# Predicting how the coalescence bound on tensile stress responds to change

When two islands join, two free side faces are replaced by one grain boundary. The free energy released can pay for the elastic stretch that closes the gap, so it sets a limit on the tension that coalescence can produce. We derive that limit for copper islands on a ruthenium liner and then change the conditions one at a time. At each **Predict**, write down a sign and a rough size before reading on.

## The model

1. The islands are square columns of unstrained side $L$ and height $h$, set on a square grid and separated by gaps of width $\delta\ll L$. Islands and liner start free of stress.
2. Each island is a linear elastic cubic crystal. All have the same crystal direction along the film normal $z$, but they are rotated about it, so joining them creates grain boundaries.
3. Each island keeps its centre fixed and slides freely on the liner. Closing the gaps gives it a uniform strain $\varepsilon=\delta/L$ along both $x$ and $y$. Its top is free of traction, and tension counts as positive.
4. A side face has the free energy $\gamma_s$ per area and a boundary has $\gamma_{gb}$. Both are independent of strain and orientation and are counted per unstrained area. Closure leaves the energies of the top faces, the bases and the liner surface unchanged.
5. Closure takes place at fixed temperature and bath conditions, without external work, plastic flow or transport of copper atoms. The total free energy therefore cannot rise.

The reference case has $L$ = 30 nm. We assume a (111) texture, a height $h$ = 15 nm, and the model energies $\gamma_s$ = 1.2 J/m² and $\gamma_{gb}$ = 0.6 J/m². The stiffnesses of copper are compiled room-temperature values listed by Blaschke: $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. Every stress below is a result of this model and its assumed parameters.

## The cost of stretching

In the cube axes, with tensor strains $\varepsilon_{ij}$, the elastic energy per volume is

$$w=\tfrac12C_{11}(\varepsilon_{11}^2+\varepsilon_{22}^2+\varepsilon_{33}^2)+C_{12}(\varepsilon_{11}\varepsilon_{22}+\varepsilon_{22}\varepsilon_{33}+\varepsilon_{33}\varepsilon_{11})+2C_{44}(\varepsilon_{12}^2+\varepsilon_{23}^2+\varepsilon_{31}^2).$$

Let $e$ be the strain along the film normal. For a (100) texture the strain tensor is diagonal, with entries $e,\varepsilon,\varepsilon$. For a (111) texture each diagonal entry is $(2\varepsilon+e)/3$ and each off-diagonal entry is $(e-\varepsilon)/3$. Both substitutions give

$$w=\tfrac16A(2\varepsilon+e)^2+\tfrac23G(e-\varepsilon)^2,\qquad A=C_{11}+2C_{12},$$

with $G=C_{44}$ for (111) and $G=(C_{11}-C_{12})/2$ for (100).

A traction-free top requires $\partial w/\partial e=0$, so $e=-2\varepsilon(A-2G)/(A+4G)$. Inserting this gives

$$w=M\varepsilon^2,\qquad M=\frac{6AG}{A+4G}. \tag{1}$$

The normal is a threefold or fourfold axis, so the in-plane stress $\sigma$ is the same in all directions. The two in-plane directions each contribute $\sigma\varepsilon/2$ to $w$. Hence $\sigma=M\varepsilon$ and $w=\sigma^2/M$, where $M$ is the biaxial modulus. For the reference texture, $M$ = 261 GPa.

## The energy balance

**Predict.** An island loses four side faces when it joins its neighbours. How many grain boundaries should be charged to it?

Each of its four boundaries is shared with a neighbour, so the answer is two. The energy released per island is

$$4\gamma_sLh-2\gamma_{gb}Lh=2Lh\,\Delta\gamma,\qquad \Delta\gamma=2\gamma_s-\gamma_{gb}.$$

The island has the volume $L^2h$, so closure changes its free energy by

$$\Delta F=\frac{\sigma^2}{M}L^2h-2Lh\,\Delta\gamma. \tag{2}$$

If $\Delta\gamma\le0$, closing a finite gap would raise the free energy and is forbidden. For $\Delta\gamma>0$, the necessary condition $\Delta F\le0$ gives the largest stress and, through $\delta=L\sigma/M$, the widest gap that can be closed:

$$\sigma_{\max}=\sqrt{\frac{2M(2\gamma_s-\gamma_{gb})}{L}},\qquad \delta_{\max}=\sqrt{\frac{2L\,\Delta\gamma}{M}}. \tag{3}$$

In the reference case $\Delta\gamma$ = 1.80 J/m². The bound is $\sigma_{\max}$ = 5.60 GPa, reached at a strain of 2.14 % and a gap of 0.643 nm.

With primes marking a changed case, equation (3) gives

$$\frac{\sigma'_{\max}}{\sigma_{\max}}=\sqrt{\frac{M'}{M}\,\frac{\Delta\gamma'}{\Delta\gamma}\,\frac{L}{L'}}. \tag{4}$$

Each change below starts from the reference case.

## Change 1: the island size

**Predict.** Sparser nucleation makes the islands twice as wide when they meet. Each now releases more energy. Does the bound rise?

**Reasoning.** The side area doubles, but the volume to be stretched grows fourfold. The energy available per volume is halved. Since stored energy is quadratic in stress, the bound should fall by a factor $\sqrt2$.

**Calculation.** At $L'$ = 60 nm the bound is 3.96 GPa, a fall of 29.3 %. Halving the side instead raises it to 7.92 GPa. In terms of the number of islands per unstrained copper area, $N=1/L^2$, the bound scales as $N^{1/4}$: doubling it takes sixteen times as many islands.

The widest closable gap moves the other way. It grows to 0.909 nm for the wider islands, because a given gap demands less strain of a wider island.

## Change 2: the island height

**Predict.** The islands are twice as tall when they meet, at the same $L$. What happens to the stress bound, and to the force that the film can carry per unit width?

**Reasoning.** A column is a stack of identical slices. Each slice brings its own side area and its own volume, so adding slices leaves the energy per volume unchanged. The stress bound should stay the same, while the force, summed over the slices, should double.

**Calculation.** The height is a common factor of both terms in equation (2), and $\sigma_{\max}$ remains 5.60 GPa. The bound on force per width, $\sigma_{\max}h$, rises from 84.0 N/m to 168 N/m. If the islands double in height and width together, the stress bound falls by the factor found in Change 1.

## Change 3: the texture

**Predict.** The islands grow with (100) in place of (111) texture, with the same $\gamma_s$ and $\gamma_{gb}$. The shear constant $G$ drops from 75.7 GPa to 23.55 GPa. Bracket the new stress bound without evaluating $M$.

**Reasoning.** At a fixed energy per volume, a softer crystal takes more strain and less stress. Equation (1) can be written

$$\frac1M=\frac1{6G}+\frac2{3A}.$$

The second term does not depend on texture, so $M$ falls by a smaller factor than $G$ does. The ratio of the stress bounds must lie between $\sqrt{G'/G}$ = 0.558 and 1.

**Calculation.** The modulus becomes 115 GPa. Equation (4) gives the ratio 0.663, inside the bracket, and a bound of 3.71 GPa. The widest gap grows to 0.969 nm. These responses are reciprocal, because equation (3) implies

$$\sigma_{\max}\,\delta_{\max}=2\Delta\gamma,$$

which contains neither $M$ nor $L$.

## Change 4: the surface and boundary energies

**Predict.** Suppose an adsorbed additive lowers $\gamma_s$ by 10 % and leaves $\gamma_{gb}$ unchanged. In a second case, an impurity lowers $\gamma_{gb}$ by the same percentage and leaves $\gamma_s$ unchanged. Do the two effects have the same sign? Which is larger?

**Reasoning.** Side faces are destroyed by closure, so making them cheaper reduces the energy released. Boundaries are created, so making them cheaper increases it. The additive should lower the bound and the impurity should raise it. Two faces disappear for each boundary formed, so at equal percentages the surface effect should be the larger by about $2\gamma_s/\gamma_{gb}$ = 4.0.

Differentiating equation (3) makes this quantitative:

$$\frac{\partial\ln\sigma_{\max}}{\partial\ln\gamma_s}=\frac{\gamma_s}{\Delta\gamma},\qquad \frac{\partial\ln\sigma_{\max}}{\partial\ln\gamma_{gb}}=-\frac{\gamma_{gb}}{2\Delta\gamma}. \tag{5}$$

To first order we expect a fall of 6.67 % with the additive and a rise of 1.67 % with the impurity.

**Calculation.** With the additive, $\Delta\gamma'$ = 1.56 J/m² and the bound is 5.21 GPa, a fall of 6.91 %. With the impurity, $\Delta\gamma'$ = 1.86 J/m² and the bound is 5.69 GPa, a rise of 1.65 %. The first-order estimate understates the fall and overstates the rise, since $\sqrt{1+u}\le1+u/2$ for $u=\Delta\gamma'/\Delta\gamma-1$.

**Predict again.** The additive is trapped in the boundaries and lowers both energies by that same percentage. Do the effects cancel?

They do not. The two derivatives in equation (5) add up to $1/2$, because scaling both energies scales $\Delta\gamma$ by the same factor. The bound falls by 5.13 %, to 5.31 GPa. Cancellation requires the boundary energy to drop by twice as many joules per square metre as the surface energy, here by 0.24 J/m².

## Change 5: two competing effects

**Predict.** Suppose a different additive halves the island side and also lowers $\gamma_s$ by 25 %, at unchanged $\gamma_{gb}$ and texture. Which effect wins?

**Reasoning.** By equation (4), the deciding quantity is $\Delta\gamma/L$. Halving $L$ is offset when $\Delta\gamma$ is halved too, which takes a fractional drop in $\gamma_s$ of

$$\frac{\gamma_s-\gamma_s'}{\gamma_s}=\frac{\Delta\gamma}{4\gamma_s},$$

or 37.5 %. The proposed drop is smaller, so the size effect should win and the bound should rise, by a factor less than $\sqrt2$.

**Calculation.** Now $\Delta\gamma'$ = 1.20 J/m². The bound is 6.47 GPa, a rise of 15.5 %.

The table collects the responses so far.

| Case | $\sigma_{\max}$ (GPa) | Ratio to reference | $\delta_{\max}$ (nm) |
|---|---|---|---|
| Reference | 5.60 | 1 | 0.643 |
| Side doubled | 3.96 | 0.707 | 0.909 |
| Side halved | 7.92 | 1.41 | 0.454 |
| Height doubled | 5.60 | 1 | 0.643 |
| (100) texture | 3.71 | 0.663 | 0.969 |
| $\gamma_s$ lower by 10 % | 5.21 | 0.931 | 0.598 |
| $\gamma_{gb}$ lower by 10 % | 5.69 | 1.02 | 0.653 |
| Side halved, $\gamma_s$ lower by 25 % | 6.47 | 1.15 | 0.371 |

## Change 6: the islands stick to the liner

**Predict.** Replace free sliding by bonding to a linear elastic ruthenium liner. The stress becomes nonuniform, the liner deforms, and a fraction $f$ of the side area zips shut. Can the mean stress now exceed $\sigma_{\max}$?

**Reasoning.** The energy released is no greater than before. Part of it may go into the liner, and part into stress variations that add nothing to the mean. The mean stress should therefore stay within the old bound.

**Calculation.** Take the array as periodic, and let angle brackets denote an average over the copper. Define $\bar\sigma=\langle\sigma_{xx}+\sigma_{yy}\rangle/2$. Split the stress into a uniform biaxial part $\bar\sigma$ and a remainder $\mathbf t$, so that $\langle t_{xx}+t_{yy}\rangle=0$. Because the free surfaces carry no traction, force balance on the copper above any horizontal plane gives $\langle t_{zz}\rangle=0$.

Let $\varepsilon$ and $e$ be the strains belonging to the uniform part, and $\mathbf S$ the compliance tensor. Then

$$w=\frac{\bar\sigma^2}{M}+\varepsilon(t_{xx}+t_{yy})+e\,t_{zz}+\tfrac12\,\mathbf t:\mathbf S:\mathbf t.$$

The terms linear in $\mathbf t$ average to zero. The last term cannot be negative, since $\mathbf S$ is positive definite for the stiffnesses used. With an elastic energy $U\ge0$ per island in the liner,

$$\frac{\bar\sigma^2}{M}L^2h+U\le2fLh\,\Delta\gamma,\qquad\text{so}\qquad\bar\sigma\le\sqrt f\,\sigma_{\max}.$$

This bound contains no elastic constant of ruthenium, so it holds for a stiffer or a softer liner alike. If half of the side area zips, the mean stress cannot exceed 3.96 GPa.

## Change 7: the gap is prescribed

**Predict.** Return to sliding islands and assume a gap $\delta$ = 0.3 nm, narrower than $\delta_{\max}$. Does the stress after closure respond to $L$ and $\gamma_s$ in the same way as the bound?

**Reasoning.** The gap now fixes the strain, so $\sigma=M\delta/L$. Doubling $L$ should halve this stress. Lowering $\gamma_s$ should leave it unchanged for as long as closure is allowed, because the surface energy enters the condition for closure and not the strain.

**Calculation.** The stress is 2.61 GPa for the reference islands and 1.31 GPa for islands twice as wide. With the additive of Change 4, the gap is still narrower than $\delta_{\max}$, and the stress remains 2.61 GPa. Setting $\Delta F=0$ in equation (2) gives the surface energy at which the falling bound meets this stress:

$$\gamma_s^{*}=\frac{\gamma_{gb}}2+\frac{M\delta^2}{4L}.$$

For the reference islands, $\gamma_s^{*}$ = 0.496 J/m². Below this value the energy released cannot pay for the stretch, and complete elastic closure of the gap is forbidden.

Compared with the stress $M\delta/L$ of the prescribed gap, which is independent of $\gamma_s$, the bound $\sigma_{\max}$ falls as $\gamma_s$ is lowered and vanishes at $\gamma_{gb}/2$. The plot shows both for $L$ = 30 nm and 60 nm, with (111) texture, $\gamma_{gb}$ = 0.6 J/m² and $\delta$ = 0.3 nm. Closure is allowed only where a curve lies on or above the horizontal line for the same side, and the wider islands reach that limit at a lower $\gamma_s$ because doubling $L$ halves the stress but lowers the bound only by a factor $\sqrt2$.

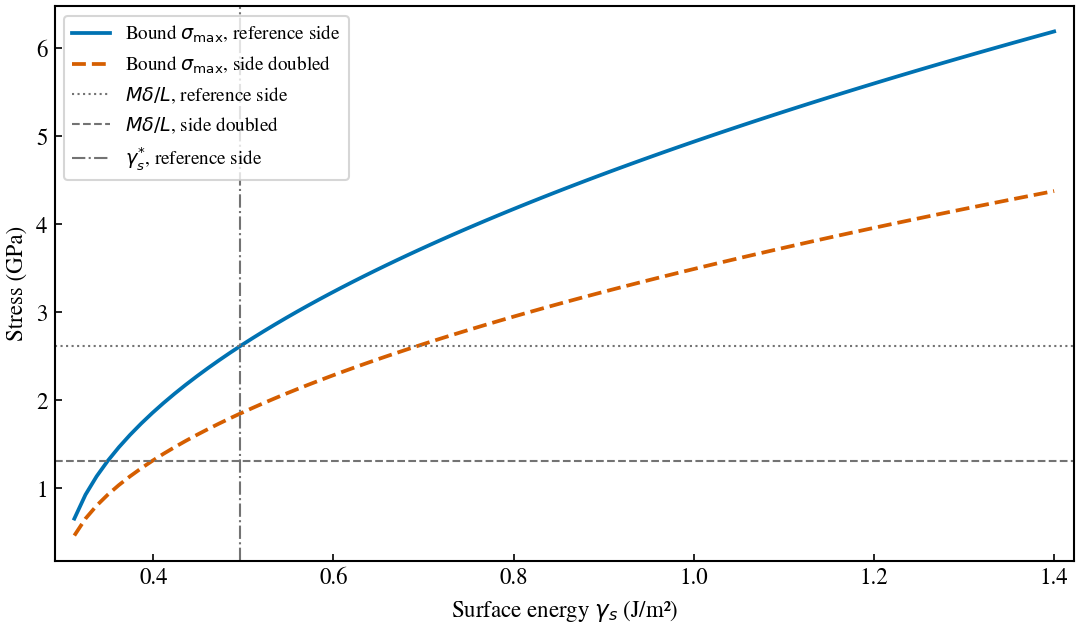

